# Weibull strength and effective volume: margin comments

**The lines under comment.** A brittle bar is loaded until its largest tensile stress is $\sigma_{\max}$. Tension counts as positive. The probability that the bar has broken by then is

$$P_f=1-\exp\left[-\frac{V_{\rm eff}}{V_0}\left(\frac{\sigma_{\max}}{\sigma_0}\right)^m\right],\qquad V_{\rm eff}=\int_{\sigma>0}\left(\frac{\sigma}{\sigma_{\max}}\right)^m dV .$$

The mean strength, measured as the value of $\sigma_{\max}$ at fracture, is

$$\langle\sigma_{\max}\rangle=\sigma_0\left(\frac{V_0}{V_{\rm eff}}\right)^{1/m}\Gamma\left(1+\frac1m\right).$$

For a rectangular bar of stressed volume $V$, the effective volume is $V$ in tension, $V/[2(m+1)]$ in pure bending and $V/[2(m+1)^2]$ in three-point bending. If the number density of flaws per unit of flaw size $a$ falls as $a^{-r}$, then $m=2r-2$.

## From flaws to the exponential

**Comment 1: what is assumed.** The derivation uses five premises.

1. The bar breaks as soon as one flaw becomes critical (weakest link).
2. Flaws in disjoint volumes are statistically independent, and their statistics are the same throughout the bar. There is no separate population of surface flaws.
3. A small volume $\delta V$ under uniform tensile stress $\sigma$ contains a critical flaw with probability $n(\sigma)\,\delta V$, up to terms that vanish faster than $\delta V$, uniformly over the bar. Here $n(\sigma)$ is the number of flaws per volume that are critical at or below $\sigma$.
4. Each flaw responds to the axial stress at its centre. The material is linear elastic, and neither the flaws nor the toughness change before fracture.
5. No flaw becomes critical in compression, so $n(\sigma)=0$ for $\sigma\le0$.

**Comment 2: why an exponential appears.** Divide the bar into small elements $\delta V_i$ with stresses $\sigma_i$. Element $i$ fails with probability $q_i$, where $q_i\to n(\sigma_i)\,\delta V_i$ to leading order. By premises 1 and 2 the survival probability of the bar is a product:

$$S=\prod_i(1-q_i),\qquad \ln S=\sum_i\ln(1-q_i).$$

For $0\le q\le\frac12$ the series of the logarithm gives

$$|\ln(1-q)+q|=\sum_{k\ge2}\frac{q^k}{k}\le\frac{q^2}{2(1-q)}\le q^2 .$$

The total error of replacing $\ln(1-q_i)$ by $-q_i$ is therefore at most $\sum_i q_i^2\le(\max_i q_i)\sum_i q_i$. As the elements shrink, $\max_i q_i$ tends to zero while $\sum_i q_i$ tends to a finite integral. Hence

$$S=\exp\left[-\int n(\sigma(\mathbf r))\,dV\right],\qquad P_f=1-S .$$

The exponential comes from independence and from the smallness of the elements. No power law has been used so far.

**Comment 3: why the present stress suffices.** $P_f$ refers to the whole loading history up to $\sigma_{\max}$. The load rises steadily and the stress at each tensile point rises in proportion to it. The present stress is then also the highest stress which that point has carried. A flaw that is subcritical now was subcritical earlier, so $n$ may be evaluated at the present stress.

## From flaw sizes to the modulus $m$

**Comment 4: the critical size.** Take first flaws that are cracks perpendicular to the bar axis. With a common geometry factor $Y$, a crack of size $a$ has the stress intensity factor

$$K=Y\sigma\sqrt a .$$

It becomes critical when $K$ reaches the toughness $K_c$. At stress $\sigma$ the critical flaws are those with

$$a\ge a_c(\sigma)=\left(\frac{K_c}{Y\sigma}\right)^2 .$$

A larger stress reaches down to smaller flaws, and the square in $a_c$ is the origin of the factor 2 in $m=2r-2$.

**Comment 5: the step that lowers $r$ by one.** Let $g(a)\,da$ be the number of flaws per volume with sizes between $a$ and $a+da$. Choose a reference size $a_1$, and let $N_1$ be the number of flaws per volume larger than $a_1$. A power law with $r>1$ then reads

$$g(a)=\frac{(r-1)N_1}{a_1}\left(\frac{a}{a_1}\right)^{-r}.$$

The prefactor is fixed by $\int_{a_1}^\infty g\,da=N_1$. Counting the critical flaws gives

$$n(\sigma)=\int_{a_c}^{\infty}g(a)\,da=N_1\left(\frac{a_1}{a_c}\right)^{r-1}.$$

Insert $a_c$ and define $\sigma_1=K_c/(Y\sqrt{a_1})$, the stress at which a flaw of size $a_1$ becomes critical. Since $a_1/a_c=(\sigma/\sigma_1)^2$,

$$n(\sigma)=N_1\left(\frac{\sigma}{\sigma_1}\right)^{2(r-1)},\qquad m=2(r-1)=2r-2 .$$

**Comment 6: which exponent is meant by $r$.** The exponent $r$ belongs to the density $g(a)$. If instead the number of flaws larger than $a$ is written as proportional to $a^{-s}$, then $s=r-1$ and $m=2s$.

The size of the largest flaw in a volume $V$ leads back to the same $r$. By the argument of Comment 2, no flaw exceeds $a$ with probability $\exp[-V\int_a^\infty g\,da']$. Differentiation with respect to $a$ gives the density of the largest size,

$$V g(a)\exp\left[-V\int_a^\infty g(a')\,da'\right].$$

For large $a$ the exponential tends to 1, and the density falls as $a^{-r}$ again.

**Comment 7: tilted cracks leave $m$ unchanged.** Now let the crack normals point in all directions with equal probability, independently of crack size. Let $\theta$ be the angle between the normal and the bar axis, and let the crack respond to the normal stress $\sigma\cos^2\theta$ on its plane. A normal and its opposite describe the same crack, so $u=\cos\theta$ is uniformly distributed between 0 and 1. Averaging the result of Comment 5 gives

$$n(\sigma)=N_1\left(\frac{\sigma}{\sigma_1}\right)^m\int_0^1u^{2m}\,du=\frac{N_1}{2m+1}\left(\frac{\sigma}{\sigma_1}\right)^m .$$

The orientation factor $1/(2m+1)$ is the same at every point of a bar under uniaxial stress. It changes the strength scale and leaves the exponent alone.

**Comment 8: $V_0$ and $\sigma_0$ are one constant, not two.** Write the power law in the usual form

$$n(\sigma)=\frac1{V_0}\left(\frac{\sigma}{\sigma_0}\right)^m .$$

Comparison with Comment 7 gives $V_0\sigma_0^m=(2m+1)\sigma_1^m/N_1$. For the perpendicular cracks of Comment 5 the factor $2m+1$ is absent. The flaws fix the product $V_0\sigma_0^m$ and nothing more. One may therefore choose $V_0$ freely, and a change to $V_0'$ must be accompanied by

$$\sigma_0'=\sigma_0\left(\frac{V_0}{V_0'}\right)^{1/m}.$$

With $V_0$ chosen, $\sigma_0$ has a direct meaning. It is the stress at which a volume $V_0$ in uniform tension has survival probability $1/e$. A value of $\sigma_0$ quoted without its $V_0$ does not determine $P_f$.

**Comment 9: how much of the power law is used.** At a load $\sigma_{\max}$ the smallest flaw that can be critical has size $a_c(\sigma_{\max})$ if cracks lie perpendicular to the axis. Tilted cracks and less stressed regions require larger sizes. The formula for $P_f$ at this load therefore needs the power law for $a\ge a_c(\sigma_{\max})$. The mean strength involves $P_f$ at every load, so for the mean the power law is taken as a premise at all $a>0$.

## The effective volume

**Comment 10: why $V_{\rm eff}$ does not depend on the load.** In a linear elastic bar with fixed supports the stress field keeps its shape as the load grows:

$$\sigma(\mathbf r)=\sigma_{\max}\,s(\mathbf r),\qquad s\le1 .$$

The power law lets the load factor leave the integral:

$$\int_{s>0}n(\sigma)\,dV=\frac1{V_0}\left(\frac{\sigma_{\max}}{\sigma_0}\right)^m\int_{s>0}s^m\,dV .$$

The last integral is $V_{\rm eff}$. It is the volume which, under uniform tension $\sigma_{\max}$, would have the same failure probability as the bar. In a tensile bar $s=1$ throughout the gauge section, so $V_{\rm eff}=V$.

The restriction $s>0$ matters. For an even integer $m$ the power $s^m$ is positive in compression too. In a symmetric bend bar an unrestricted integral would then count the compressed half as well and double $V_{\rm eff}$.

**Comment 11: pure bending.** Let the bar have width $b$, thickness $t$ and stressed length $L$, so that $V=btL$. Measure $y$ from the middle plane towards the tensile face. Beam theory for a homogeneous bar gives $s=2y/t$, independent of position along the bar. The tensile half is $0<y<t/2$. With $\eta=2y/t$ and $dy=(t/2)\,d\eta$,

$$V_{\rm eff}=bL\,\frac t2\int_0^1\eta^m\,d\eta=\frac{V}{2(m+1)} .$$

The factor $\frac12$ is the tensile share of the volume. The factor $1/(m+1)$ is the average of $\eta^m$ over that share.

**Comment 12: three-point bending.** A force $F$ acts at midspan and the supports are a distance $L$ apart. Each support carries $F/2$. At a distance $x\le L/2$ from the nearer support the bending moment is $Fx/2$, and it reaches $FL/4$ at midspan. The moment of the linear stress profile at midspan is

$$\int_{-t/2}^{t/2}\sigma_{\max}\frac{2y}{t}\,y\,b\,dy=\frac{\sigma_{\max}bt^2}{6} .$$

Setting this equal to $FL/4$ gives

$$\sigma_{\max}=\frac{3FL}{2bt^2} .$$

Away from midspan the stress is reduced in proportion to the moment, so $s=(2x/L)(2y/t)$. Both halves of the span contribute equally:

$$V_{\rm eff}=2b\int_0^{L/2}\left(\frac{2x}{L}\right)^m dx\int_0^{t/2}\left(\frac{2y}{t}\right)^m dy .$$

The two integrals are $L/[2(m+1)]$ and $t/[2(m+1)]$. Therefore

$$V_{\rm eff}=\frac{btL}{2(m+1)^2}=\frac{V}{2(m+1)^2} .$$

The second factor $1/(m+1)$ comes from the fall of the moment along the bar. Here $V$ is the volume between the supports. With the weight of the bar left out of the model, the overhanging ends carry no moment and add nothing.

**Comment 13: a check that joins the two cases.** Let two equal forces act symmetrically, a distance $\lambda L$ apart, with $0\le\lambda<1$. Between them the moment is constant. In the two outer parts it falls linearly to zero at the supports. The inner share $\lambda$ of the volume obeys Comment 11 and the outer share $1-\lambda$ obeys Comment 12:

$$\frac{V_{\rm eff}}V=\frac{\lambda}{2(m+1)}+\frac{1-\lambda}{2(m+1)^2}=\frac{\lambda m+1}{2(m+1)^2} .$$

At $\lambda=0$ this is three-point bending. As $\lambda\to1$ the ratio tends to the pure-bending value $1/[2(m+1)]$.

## The mean strength and what follows from it

**Comment 14: where the Gamma function comes from.** Write $\sigma$ for $\sigma_{\max}$ at fracture and collect the constants in

$$\sigma_*=\sigma_0\left(\frac{V_0}{V_{\rm eff}}\right)^{1/m},\qquad S(\sigma)=\exp\left[-\left(\frac{\sigma}{\sigma_*}\right)^m\right].$$

The probability density of the strength is $dP_f/d\sigma=-dS/d\sigma$. Integration by parts gives

$$\langle\sigma\rangle=-\int_0^\infty\sigma\frac{dS}{d\sigma}\,d\sigma=\Big[-\sigma S\Big]_0^\infty+\int_0^\infty S\,d\sigma=\int_0^\infty S\,d\sigma .$$

The boundary term vanishes at zero because of the factor $\sigma$, and at infinity because $S$ falls faster than any power. Substitute $w=(\sigma/\sigma_*)^m$, so that $d\sigma=(\sigma_*/m)\,w^{1/m-1}dw$:

$$\langle\sigma\rangle=\frac{\sigma_*}m\int_0^\infty w^{1/m-1}e^{-w}\,dw=\sigma_*\,\frac1m\,\Gamma\left(\frac1m\right)=\sigma_*\,\Gamma\left(1+\frac1m\right).$$

The last step is the recurrence $\Gamma(1+z)=z\,\Gamma(z)$.

**Comment 15: the comparison does not depend on the choice of average.** Solving $P_f=P$ for the stress gives the quantile $\sigma_P=\sigma_*[-\ln(1-P)]^{1/m}$. Mean, median and every other quantile are $\sigma_*$ times a number that depends on $m$ and $P$ but not on the specimen. Two specimens A and B with the same flaw population therefore obey

$$\frac{\langle\sigma\rangle_A}{\langle\sigma\rangle_B}=\frac{\sigma_{P,A}}{\sigma_{P,B}}=\left(\frac{V_{{\rm eff},B}}{V_{{\rm eff},A}}\right)^{1/m}.$$

The relative scatter is common to both. Integration by parts gives $\langle\sigma^2\rangle=\int_0^\infty2\sigma S\,d\sigma=\sigma_*^2\,\Gamma(1+2/m)$. The standard deviation divided by the mean is then

$$\delta=\sqrt{\frac{\Gamma(1+2/m)}{\Gamma(1+1/m)^2}-1} .$$

It contains no volume. A bend test shifts the strength scale and leaves the relative width of the distribution unchanged.

**Comment 16: a small effective volume need not mean a large gain.** For equal stressed volumes, the ratio of three-point to tensile strength is

$$R(m)=\left[2(m+1)^2\right]^{1/m}.$$

As $m$ grows, $V_{\rm eff}/V$ falls, which might suggest a growing ratio. The outer exponent $1/m$ reverses this. Differentiation gives

$$\frac{d\ln R}{dm}=\frac1{m^2}\left[\frac{2m}{m+1}-\ln2-2\ln(m+1)\right].$$

For $m>0$ one has $\ln(1+m)>m/(1+m)$, because both sides vanish at $m=0$ and the left side has the larger slope, $1/(1+m)$ against $1/(1+m)^2$. The bracket is therefore negative and $R$ decreases. Since $\ln R=[\ln2+2\ln(m+1)]/m\to0$, the ratio tends to 1 for large $m$.

**Comment 17: where fracture starts.** Raise the load of a surviving bar by $d\sigma_{\max}$. The probability that an element $dV$ starts the fracture in this step is

$$\frac{dn}{d\sigma_{\max}}\,d\sigma_{\max}\,dV=\frac{m\,\sigma_{\max}^{m-1}}{V_0\sigma_0^m}\,s^m\,d\sigma_{\max}\,dV .$$

Divide by the sum over all elements. The origin lies in $dV$ with probability $s^m\,dV/V_{\rm eff}$, whatever the load at fracture. In pure and three-point bending the variable $\eta=2y/t$ of the origin thus has the density $(m+1)\eta^m$ on the interval from 0 to 1. The depth below the tensile face is $(t/2)(1-\eta)$, and its mean is

$$\frac t2\int_0^1(m+1)\eta^m(1-\eta)\,d\eta=\frac t2\left(1-\frac{m+1}{m+2}\right)=\frac{t}{2(m+2)} .$$

## Numerical illustration: alumina bend bars and tensile bars

Bars are cut from a model alumina plate that serves as a chip carrier. All bars share one flaw population, with an assumed modulus $m$ = 10 and an assumed strength scale $\sigma_0$ = 400 MPa for the chosen reference volume $V_0$ = 1 mm³. The results belong to this model.

The bend bar has thickness 3 mm, width 4 mm and support span 40 mm. The gauge section of the tensile bar has thickness 3 mm, width 10 mm and length 50 mm. Comments 10 to 12 and 14 give:

| Loading | $V$ (mm³) | $V_{\rm eff}$ (mm³) | Mean strength (MPa) |
|---|---|---|---|
| Tensile bar | 1500 | 1500 | 183 |
| Bend bar, pure bending over the same length | 480 | 21.8 | 280 |
| Bend bar, three-point | 480 | 1.98 | 355 |

The mean three-point strength exceeds the mean tensile strength by a factor of 1.94. This factor is a product of two parts. The stress distribution contributes $[2(m+1)^2]^{1/m}$ = 1.73, and the larger volume of the tensile bar contributes $(V_{\rm tensile}/V_{\rm bend})^{1/m}$ = 1.12. The relative scatter is $\delta$ = 12.0 % for all three loadings.

Comment 15 states that a change of effective volume only rescales the strength, and the failure probability $P_f$ of the three loadings in the table shows this when plotted against $\sigma_{\max}$. The flaw population is held fixed, with $m$ = 10, $\sigma_0$ = 400 MPa and $V_0$ = 1 mm³. The smaller the effective volume, the further the curve lies towards high stress, and each curve is a copy of the others stretched along the stress axis.

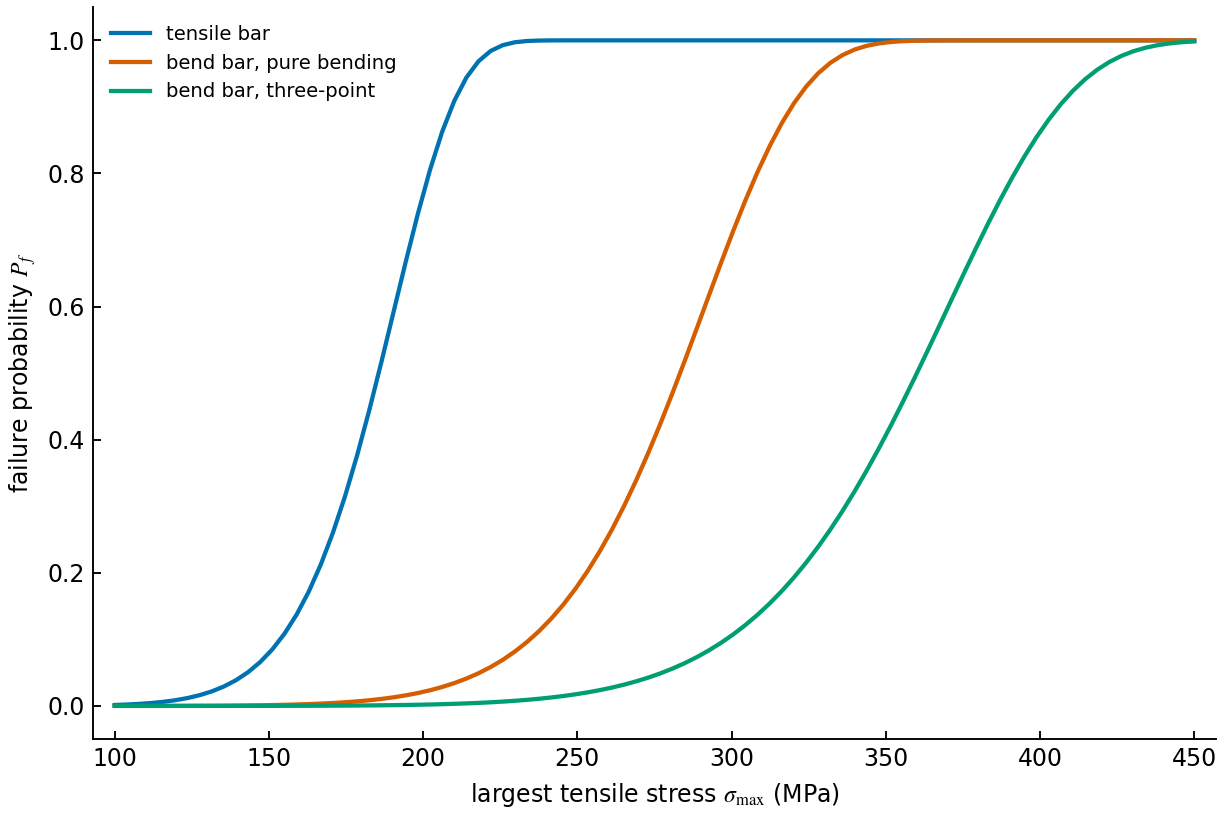

The force that produces the mean three-point strength follows from Comment 12: $F=2bt^2\langle\sigma\rangle/(3L)$ = 213 N. The mean depth of the fracture origin in the bend bar is 0.125 mm below the tensile face. The assumed modulus corresponds to a flaw-size density with $r=1+m/2$ = 6.00.

Suppose the tensile bar is loaded to half the mean three-point strength, 178 MPa. Its failure probability is

$$P_f=1-\exp\left[-\frac{V_{\rm tensile}}{V_0}\left(\frac{\langle\sigma\rangle_{\rm bend}}{2\sigma_0}\right)^m\right],$$

which equals 36.1 %. The bend strength becomes a prediction for the tensile bar after conversion with the ratio of effective volumes: dividing 355 MPa by 1.94 returns the mean tensile strength of 183 MPa.